QUESTION: How short can the transfer length under a silicide contact become?

I have a Ti silicide contact on a phosphorus-doped Si epitaxial layer (Si:P). The thickness left under the silicide is t = 50 nm. For the layer I assume a uniform resistivity ρ = 5 × 10⁻⁴ Ω·cm, and for the interface an assumed specific contact resistivity ρc = 10⁻⁹ Ω·cm².

Current flows along the layer, passes under the front edge of the silicide and leaves upwards into it. I treat the silicide as an equipotential at zero volts, the bottom of the layer as insulating, and the contact as so long that its far end plays no part.

By the transfer length LT I mean the length over which the potential in the layer falls by a factor e, far enough behind the front edge for a single exponential to remain. What is LT for my layer, and what does it become if the interface is made perfect, ρc → 0? I also want the distance over which that exponential falls to 1/20.

ANSWER

For a perfect interface LT does not vanish. It tends to 2t/π, which is 31.8 nm in your layer. With your assumed ρc it is 43.8 nm. The attempt below reaches zero instead, and finding the line where it fails leads to the right equation.

Coordinates: x runs along the layer from the front edge into the contact region, y runs upwards from the insulating bottom (y = 0) to the interface (y = t). All currents are per unit contact width.

WRONG ATTEMPT (its conclusion, LT = 0, is false)

(1) Take the potential as uniform across the thickness: φ = φ(x).

(2) The lateral current i(x) then obeys Ohm's law with the sheet resistance ρ/t:
    dφ/dx = −(ρ/t) i.

(3) The interface drains the layer:
    di/dx = −φ/ρc.

(4) Together these give d²φ/dx² = φ/L0², whose decaying solution is exp(−x/L0) with
    L0 = √(ρc t/ρ).

(5) For a perfect interface ρc → 0, hence L0 → 0. The transfer length is zero, all the current leaves at the front edge, and the distance to 1/20 is zero as well.

THE SYMPTOM: HEAT THAT NOBODY SUPPLIES

Let i0 be the current entering at x = 0. In the attempt, i = i0 exp(−x/L0), and line (2) gives the entrance potential φ(0) = i0 ρ L0/t. The supplied power is therefore

    P = i0 φ(0) = i0² ρ L0/t.

The lateral current heats the layer by ∫ (ρ/t) i² dx = i0² ρ L0/(2t). The interface carries the current density (i0/L0) exp(−x/L0) and dissipates ρc i0²/(2L0), which is again i0² ρ L0/(2t), because ρc = ρ L0²/t. These two parts already use up P.

But the current must also climb to the interface. With a lateral current density uniform in y, charge conservation makes the vertical density grow linearly from the bottom:

    Jy = (y/t)(i0/L0) exp(−x/L0).

Its heat is

    Pv = ∫∫ ρ Jy² dy dx = i0² ρ t/(6 L0).

Nothing is left to pay for it. The ratio is

    Pv/P = t²/(6 L0²) = ρt/(6ρc).

With your assumed values this is already 0.417. As ρc → 0 the attempt says that the supplied power goes to zero while the heat of the vertical flow goes to infinity. A decay length of zero is thus incompatible with a layer that has both thickness and resistivity.

THE FAULTY LINE

Line (5) is the faulty one. It takes ρc to zero in a formula that rests on line (1), and that limit destroys line (1).

To see this, write Ohm's law just below the interface. The upward current density is −(1/ρ) ∂φ/∂y, and it must equal φ/ρc. Hence, at y = t,

    −(t/φ) ∂φ/∂y = ρt/ρc ≡ β.

A potential uniform in y needs β ≪ 1. Your layer has β = 2.50, and ρc → 0 sends β to infinity.

THE MENDED DERIVATION

Keep both coordinates. In a uniform layer without charge sources, the steady potential obeys Laplace's equation:

    ∂²φ/∂x² + ∂²φ/∂y² = 0.

A decaying separable solution with no vertical current at the bottom is

    φ = A cos(ky) exp(−kx).

The condition at the interface is −(1/ρ) ∂φ/∂y = φ/ρc at y = t. Inserting the solution gives (k/ρ) sin(kt) = cos(kt)/ρc, or

    k tan(kt) = ρ/ρc.

With u = kt this reads

    u tan u = β.

On 0 < u < π/2 the left side rises continuously from zero to infinity, so there is one root in this interval for each positive β. Since β is positive, any further positive root needs tan u > 0 and so lies above π. The general decaying potential is a sum over all the roots, and the smallest root gives the slowest decay.

That slowest term is present. The functions cos(k_n y) are orthogonal on 0 < y < t, so its amplitude is proportional to ∫ φ(0,y) cos(k₁y) dy. With current fed in from a positive potential and the silicide at zero as its outlet, φ(0,y) is positive inside the layer. So is cos(k₁y), because k₁t < π/2. The integral cannot vanish.

Far behind the front edge the potential therefore decays with

    LT = 1/k₁ = t/u,   0 < u < π/2,

and it follows that

    LT > 2t/π for each ρc > 0.

For ρc = 0 the interface condition becomes φ = 0 at y = t. Then cos(kt) = 0, the smallest root is k = π/(2t), and

    LT = 2t/π.

The current near the bottom still has to find its way up through the layer, and the thickness sets the length over which it does so.

WHY THE ZERO DISAPPEARS

Average the slowest term over the thickness and compare the average with its value at the interface:

    φ_average/φ_interface = tan u/u.

The attempt set this ratio to 1. Keeping it gives

    LT² = L0² (tan u/u).

When ρc → 0, L0² goes to zero, but tan u goes to infinity. Their product tends to (2t/π)². For your assumed ρc the ratio is 1.92, so the uniform-potential premise has already failed before the interface becomes perfect.

TWO LIMITS

Thin layer, β ≪ 1. Use the series

    u cot u = 1 − u²/3 − u⁴/45 − …

Dividing by u² and using cot u/u = 1/β gives 1/u² = 1/β + 1/3 + u²/45 + …, so to first correction

    LT² ≈ ρc t/ρ + t²/3.

The omitted terms are positive, so this expression lies below the true LT². It must not be carried to ρc = 0, where it would give t/√3, which is less than 2t/π.

Nearly perfect interface, β ≫ 1. Put δ = π/2 − u. Then 1/β = (LT/t) tan δ, while LT/t − 2/π = (LT/t)(2δ/π). Dividing the second relation by the first gives

    LT = (2/π) [t + (δ/tan δ) ρc/ρ].

As ρc → 0, δ/tan δ → 1 and

    LT ≈ (2/π)(t + ρc/ρ).

Since δ/tan δ < 1, this last expression is an upper bound for each ρc > 0.

SIZE OF THE ERROR IN YOUR LAYER

I keep your t and ρ and take four assumed values of ρc. In each line L0 is the uniform-potential result, "thin" is √(ρc t/ρ + t²/3), and LT comes from the root of u tan u = β.

ρc = 10⁻⁷ Ω·cm²: L0 = 316.2 nm; thin = 317.5 nm; LT = 317.5 nm

ρc = 10⁻⁸ Ω·cm²: L0 = 100.0 nm; thin = 104.1 nm; LT = 104.1 nm

ρc = 10⁻⁹ Ω·cm²: L0 = 31.6 nm; thin = 42.8 nm; LT = 43.8 nm

ρc = 10⁻¹⁰ Ω·cm²: L0 = 10.0 nm; thin = 30.6 nm; LT = 33.1 nm

ρc = 0: L0 = 0; thin = 28.9 nm; LT = 31.8 nm

In the last two lines the thin-layer expression has dropped below the floor 2t/π.

How far can a better interface shorten the transfer length? The plot shows LT, the thin-layer expression and L0 against ρc, with t = 50 nm and ρ = 5 × 10⁻⁴ Ω·cm held fixed. As ρc falls, LT levels off just above 2t/π, while the thin-layer expression slips below that floor and L0 keeps heading for zero.

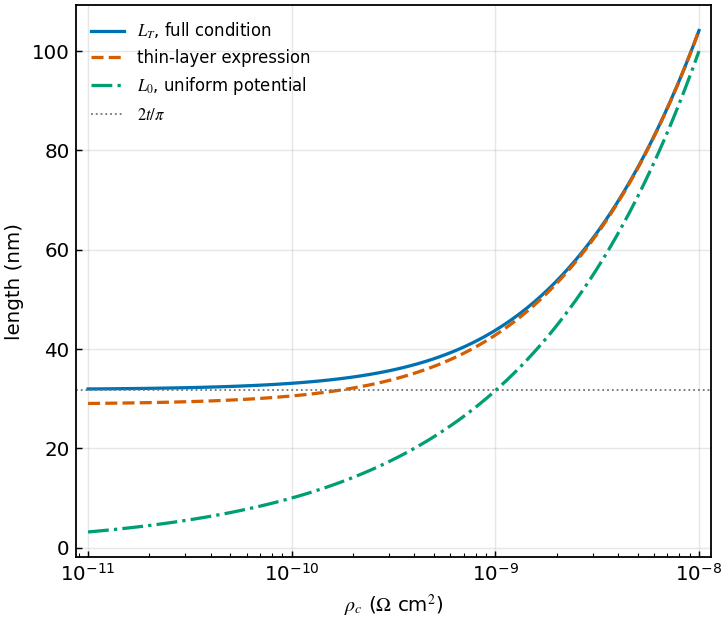

For the perfect interface the slip costs the whole transfer length: zero instead of 31.8 nm. The exponential falls to 1/20 over a distance LT ln 20, which is 95.4 nm rather than zero. At your assumed ρc the corresponding distance is 131 nm, whereas L0 would give 94.7 nm. There L0 is too short by 27.8 % of LT.

The same error changes what you infer about the interface. Suppose you know the decay length LT and insert it into the uniform-potential formula as ρc = ρ LT²/t. A perfect interface, with LT = 2t/π, would then be assigned

    ρc(apparent) = 4ρt/π² = 1.01 × 10⁻⁹ Ω·cm².

This exceeds the ρc you assumed for the real contact, although the interface in this example has none. The inversion that follows from the full condition is

    ρc = ρ LT cot(t/LT),

and it returns zero at LT = 2t/π, as it should.

So for your model, LT = 43.8 nm now and 31.8 nm with a perfect interface. Lowering ρc cannot bring LT below 2t/π; to get below that value, the conducting layer must be thinner.